# Which field direction best exposes a mislabelled p shell?

A program stores the angular momentum of a p shell as a table of matrices, written for the functions $p_x, p_y, p_z$. If its own functions differ from these in sign or order, the spin-orbit term can come out wrong, yet the levels of the isolated shell stay exactly right. A magnetic field can reveal the fault, provided that the field's own term uses the true orbital angular momentum and not the mismatched table. The field splits the lowest pair of levels ($j=1/2$) by $g\mu_BB$. The curves show $g$ for a model shell with one electron and three such mismatches, in a field weak compared with the spin-orbit coupling.

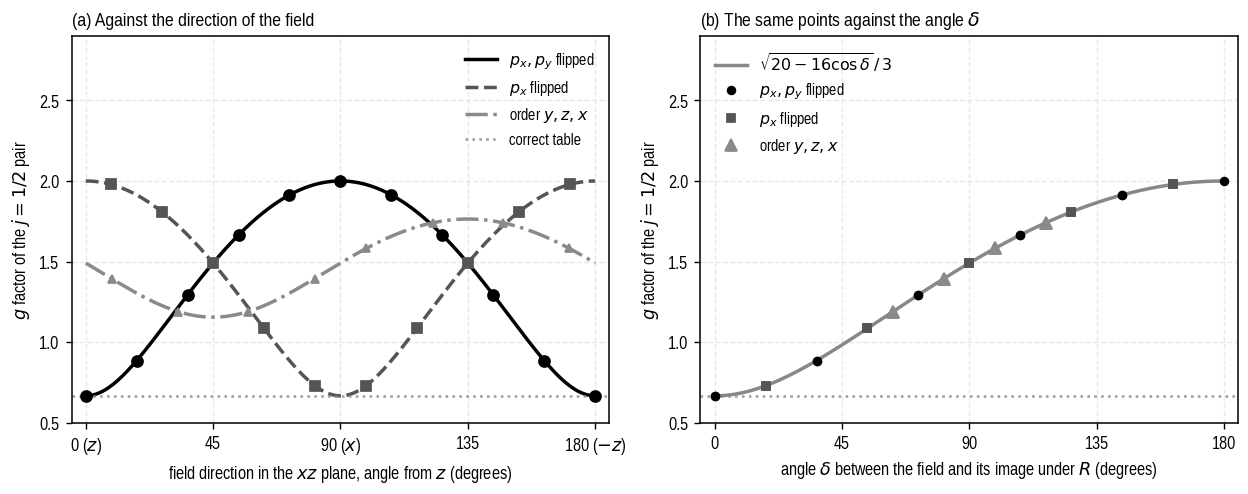

Suppose you can afford one test run at $B = 1$ T. How large an error in the splitting would each field direction give you to detect? The quantity needed is

$$\Delta E=(g-g_0)\,\mu_BB,\qquad \mu_B=57.9\ \mu\text{eV/T},$$

where $g_0$ is the height of the dotted line in panel (a).

**Readings.** I take each height to be good to $\pm0.03$.

- dotted line: $g_0 = 0.67$
- top of the solid curve: $g = 2.00$
- crossings of the solid and dashed curves: $g = 1.50$

**Option 1: field along $x$.** If both $p_x$ and $p_y$ are flipped, the solid curve is at its top, and

$$\Delta E=(2.00-0.67)\times57.9=77\ \mu\text{eV}.$$

In the worst case the two reading errors add to 0.06 in $g$, or about 4 µeV. No other direction shows this mismatch more strongly. But follow the dashed curve to the same place: if only $p_x$ is flipped, this test sees nothing.

**Option 2: field along $z$.** The roles are exchanged. The flip of $p_x$ alone now gives $77\pm4$ µeV, and the double flip is invisible.

**Option 3: a diagonal.** The solid and dashed curves cross twice, at equal heights. Choose the crossing where the dash-dotted curve passes above it. There, either flip gives

$$\Delta E=(1.50-0.67)\times57.9=48\pm4\ \mu\text{eV},$$

and the wrong order $y,z,x$ gives more than that. This direction has the weaker signal for each flip, but it is the strongest for the wrong order, and it misses none of the three. The loss of 29 µeV against the better axis is well outside the reading error.

**Why the two diagonals differ.** In the correct $j=1/2$ pair, the orbital motion contributes $4/3$ to $g$ and the spin contributes $-2/3$, like two arrows pointing opposite ways along the field line. A mismatch acts as a rotation $R$ of the spin axes, which turns the spin's arrow by the angle $\delta$ of panel (b). The length of the arrows' sum is $g$, so it grows from $4/3-2/3=2/3$ at $\delta=0$ to $4/3+2/3=2$ at $\delta=180°$. A field along the axis of $R$ is not turned at all, and $g$ keeps its correct value.

For the two flips, $R$ is a half turn about $z$ or about $x$, which is why each of those curves touches the dotted line. For the order $y,z,x$, it is a turn by 120° about the direction $(1,1,1)$. That axis lies outside the $xz$ plane, so the dash-dotted curve never comes down to the dotted line. The diagonal chosen above is perpendicular to this axis, and the field is turned by the full 120°. You can check this in panel (b): the height of the curve at $\delta=120°$ should match the crest of the dash-dotted curve in panel (a).

**Which to use.** If you suspect one particular flip, use the axis that shows it best. If you suspect any of these three mismatches and have one run, use the diagonal. It has a blind spot of its own, though: exchanging $p_x$ and $p_z$ makes $R$ a half turn about exactly that diagonal. With two runs, use $x$ and $z$. A rotation has only one axis, which cannot lie along both, so at least one run must give a wrong $g$ whenever the mismatch changes the spin-orbit term.